\section*{Smallest pillar that survives steady sidewall debonding}

\subsection*{Problem}

A hybrid organosilicate pillar of diameter $d$ and height $H$ stands on a rigid substrate and fills a blind hole in a stamp. The stamp has a rigid core, and the wall of each hole carries a PDMS lining of thickness $t\ll d$. Separation takes place between pillar and lining. Find the axial stress at which the sidewall debonds, the smallest diameter that survives release at every height, and the heights at which a thinner pillar survives.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The pillar is linear elastic with Young's modulus $E$. Its cross-sections stay plane, and its lateral contraction is neglected. Its cross-sectional area is $A=\pi d^2/4$.
\item The lining is bonded to the core and is an incompressible neo-Hookean solid of shear modulus $G$. It deforms in simple shear. Its curvature and all radial displacements are neglected.
\item The flat faces of the stamp and the blind end of the hole have already separated and carry no load. There is no friction on a debonded wall.
\item The core is fixed. A tensile force $P=\sigma A$ pulls the pillar out at its root. It is raised slowly until the debond moves and is then held constant. Inertia is neglected.
\item The debond front is a ring around the pillar. It starts at the mouth of the hole and moves when the energy released per unit wall area reaches the constant work of separation $\Gamma$.
\item The pillar breaks when its largest axial stress reaches the strength $\sigma_f$, which does not depend on $d$ or $H$.
\end{enumerate}

Tension is positive. The debonded length is $a$ and the bonded length is $b=H-a$. The coordinate $x$ runs from the front, $x=0$, to the blind end, $x=b$. The displacement $u(x)$ of the pillar is counted positive out of the hole, that is, towards negative $x$.

\subsection*{Solution}

\paragraph{(a) Stress in the bonded part.}
The lining is sheared by $u/t$, so it exerts the traction $\tau=Gu/t$ on the pillar, directed into the hole. Since $u$ is positive towards negative $x$, the axial stress is $-E\,u'(x)$. The force balance on a slice of length $dx$ states that the tension falls along $x$ by the wall force:
\begin{equation}
\frac{d}{dx}\left(-EA\,u'\right)=-\pi d\,\frac{G u}{t}.
\end{equation}
With $A=\pi d^2/4$ this becomes
\begin{equation}
u''=\frac{u}{\lambda^2},\qquad \lambda=\sqrt{\frac{E\,d\,t}{4G}} .
\label{eq:lambda}
\end{equation}
The blind end is free, so $u'(b)=0$. At the front the pillar carries the full applied stress, so $-E\,u'(0)=\sigma$. The solution that meets both conditions is
\begin{equation}
u(x)=\frac{\sigma\lambda}{E}\,\frac{\cosh[(b-x)/\lambda]}{\sinh(b/\lambda)} .
\label{eq:u}
\end{equation}
The axial stress in the bonded part follows by differentiation:
\begin{equation}
-E\,u'(x)=\sigma\,\frac{\sinh[(b-x)/\lambda]}{\sinh(b/\lambda)}\le\sigma .
\end{equation}
The debonded part carries the uniform stress $\sigma$, because its wall exerts no force. The largest axial stress in the pillar is therefore $\sigma$.

\paragraph{(b) Energy released by the moving front.}
The displacement of the root is the stretch $\sigma a/E$ of the debonded part plus the displacement $u(0)$ of the front:
\begin{equation}
\delta=\frac{\sigma}{E}\left[a+\lambda\coth\frac{H-a}{\lambda}\right].
\end{equation}
The compliance $C=\delta/P$ is then
\begin{equation}
C(a)=\frac{1}{EA}\left[a+\lambda\coth\frac{H-a}{\lambda}\right].
\end{equation}
Pillar and lining respond linearly, so the stored energy is $P\delta/2=P^2C/2$. The potential energy of body and load together is
\begin{equation}
\Pi=\frac{P^2C}{2}-P\delta=-\frac{P^2C}{2}.
\end{equation}
An advance $da$ at constant $P$ opens the wall area $\pi d\,da$. The energy released per unit area is therefore
\begin{equation}
g=-\frac{1}{\pi d}\frac{d\Pi}{da}=\frac{P^2}{2\pi d}\frac{dC}{da}.
\end{equation}
The derivative of the compliance is
\begin{equation}
\frac{dC}{da}=\frac{1}{EA}\left[1+\frac{1}{\sinh^2(b/\lambda)}\right]=\frac{\coth^2(b/\lambda)}{EA}.
\end{equation}
Inserting $P=\sigma A$ and $A=\pi d^2/4$ gives
\begin{equation}
g=\frac{\sigma^2 d}{8E}\,\coth^2\frac{b}{\lambda}.
\label{eq:g}
\end{equation}

\emph{Check at the front.} The lining stores the energy $\tfrac12 G(u/t)^2t$ per unit wall area. At the front, Eqs.~\eqref{eq:lambda} and \eqref{eq:u} give
\begin{equation}
\frac{G\,u(0)^2}{2t}=\frac{G}{2t}\,\frac{\sigma^2\lambda^2}{E^2}\coth^2\frac{b}{\lambda}
=\frac{\sigma^2 d}{8E}\coth^2\frac{b}{\lambda}.
\end{equation}
This equals $g$: the energy released is that of the lining strip which the front sets free.

\paragraph{(c) Debonding stress.}
The front moves when $g=\Gamma$. Equation~\eqref{eq:g} then gives
\begin{equation}
\sigma_d(b)=\sigma_\infty\tanh\frac{b}{\lambda},\qquad
\sigma_\infty=\sqrt{\frac{8E\Gamma}{d}} .
\label{eq:sd}
\end{equation}
For $b\gg\lambda$ the hyperbolic tangent tends to 1, and the debonding stress tends to $\sigma_\infty$, independent of the position of the front. This is steady debonding.

The steady value also follows from a direct balance. An advance $da$ turns a length $da$ of unstressed pillar into pillar under the stress $\sigma$. The load does the work $\sigma A\,(\sigma/E)\,da$, and half of it is stored in the stretched length. The other half pays for the new surface:
\begin{equation}
\frac{\sigma_\infty^2}{2E}\,\frac{\pi d^2}{4}\,da=\Gamma\,\pi d\,da .
\end{equation}
Solving for $\sigma_\infty$ reproduces Eq.~\eqref{eq:sd}.

\paragraph{(d) Stress that the pillar has to bear.}
At the start $a=0$ and $b=H$, so the front begins to move at
\begin{equation}
\sigma_{\max}=\sqrt{\frac{8E\Gamma}{d}}\;\tanh\frac{H}{\lambda}.
\label{eq:smax}
\end{equation}
As the front advances, $b$ falls and $\coth(b/\lambda)$ rises. At constant load $g$ then exceeds $\Gamma$, and the front runs to the blind end without a further increase of the force. The stress $\sigma_{\max}$ is thus the largest one during release. The pillar survives if $\sigma_{\max}<\sigma_f$. If $\sigma_{\max}>\sigma_f$, it breaks before the wall debonds.

\paragraph{(e) Critical diameter.}
Define $d_c$ by $\sigma_\infty(d_c)=\sigma_f$:
\begin{equation}
\boxed{\,d_c=\frac{8E\Gamma}{\sigma_f^2}\,}
\label{eq:dc}
\end{equation}
It follows that $\sigma_\infty=\sigma_f\sqrt{d_c/d}$. Two cases arise.

\emph{Case $d\ge d_c$.} Here $\sigma_\infty\le\sigma_f$. Since $\tanh(H/\lambda)<1$ for every finite $H$, Eq.~\eqref{eq:smax} gives $\sigma_{\max}<\sigma_f$. The pillar survives at every height.

\emph{Case $d<d_c$.} Here $\sigma_\infty>\sigma_f$. The condition $\sigma_{\max}=\sigma_f$ reads $\tanh(H/\lambda)=\sqrt{d/d_c}$, whose right-hand side is smaller than 1. It is met at the height
\begin{equation}
H_c(d)=\lambda\,\operatorname{artanh}\sqrt{\frac{d}{d_c}} .
\label{eq:hc}
\end{equation}
Because $\sigma_{\max}$ rises with $H$, pillars with $H>H_c$ break and pillars with $H<H_c$ are released whole.

Hence $d_c$ is the smallest diameter that survives at every height. For long pillars, $H\gg\lambda$, the limit between breakage and survival tends to $d_c$ and no longer contains the height.

\paragraph{(f) Which pillars break first.}
Compare pillars of equal height, material and lining. In Eq.~\eqref{eq:smax} the factor $\sqrt{8E\Gamma/d}$ falls as $d$ grows. The factor $\tanh(H/\lambda)$ falls too, because $\lambda\propto\sqrt d$. Thinner pillars therefore bear the higher stress. With $y=d/d_c$ and $\lambda_c=\lambda(d_c)$, the limiting diameter $d_*=y_*d_c$ at a given height follows from
\begin{equation}
\tanh\frac{H}{\lambda_c\sqrt{y_*}}=\sqrt{y_*} .
\label{eq:root}
\end{equation}
The left-hand side falls with $y_*$ and the right-hand side rises, so there is at most one solution. Since the left-hand side is below 1, $d_*<d_c$.

\subsection*{Numerical illustration}

Take a model organosilicate pillar with assumed modulus $E=2$~GPa and assumed strength $\sigma_f=8$~MPa. The assumed work of separation from the PDMS lining is $\Gamma=0.05$~J/m$^2$, and the assumed shear modulus of the lining is $G=1$~MPa. The lining is $t=0.5$~$\mu$m thick and the pillars are $H=60$~$\mu$m high.

Equation~\eqref{eq:dc} gives
\begin{equation}
d_c=12.5\ \mu\mathrm{m}.
\end{equation}
At this diameter Eq.~\eqref{eq:lambda} gives $\lambda_c=55.9$~$\mu$m. Equations~\eqref{eq:sd}, \eqref{eq:smax} and \eqref{eq:hc} give the following values for three diameters.

\begin{center}
\begin{tabular}{ccccl}
$d$ ($\mu$m) & $\sigma_\infty$ (MPa) & $\sigma_{\max}$ (MPa) & $H_c$ ($\mu$m) & Outcome\\
\hline
8 & 10 & 8.72 & 49.1 & breaks\\
10 & 8.94 & 7.46 & 72.2 & survives\\
16 & 7.07 & 5.23 & none & survives
\end{tabular}
\end{center}

The second pillar is thinner than $d_c$ and survives because its height lies below its $H_c$. The third is thicker than $d_c$ and would survive at every height. For the stated height, Eq.~\eqref{eq:root} places the limit at
\begin{equation}
d_*=9.06\ \mu\mathrm{m}.
\end{equation}
In this model, a layout that mixes heights without limit needs $d\ge d_c$, whereas a layout of the stated height needs $d>d_*$.

Part (f), the limiting diameter at a given height, is illustrated by the plot of $d_*$ against $H$ from Eq.~\eqref{eq:root}, with $E=2$~GPa, $\sigma_f=8$~MPa, $\Gamma=0.05$~J/m$^2$, $G=1$~MPa and $t=0.5$~$\mu$m held fixed. Pillars below the curve break and pillars above it survive; the points are the three pillars of the table. The limit rises with height and levels off at $d_c$, above which a pillar survives at every height.

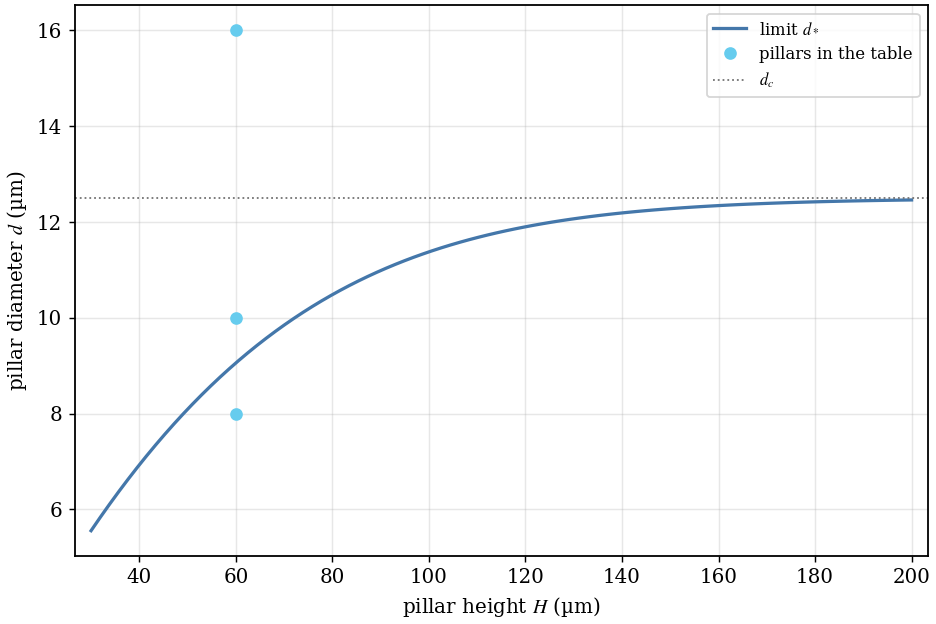

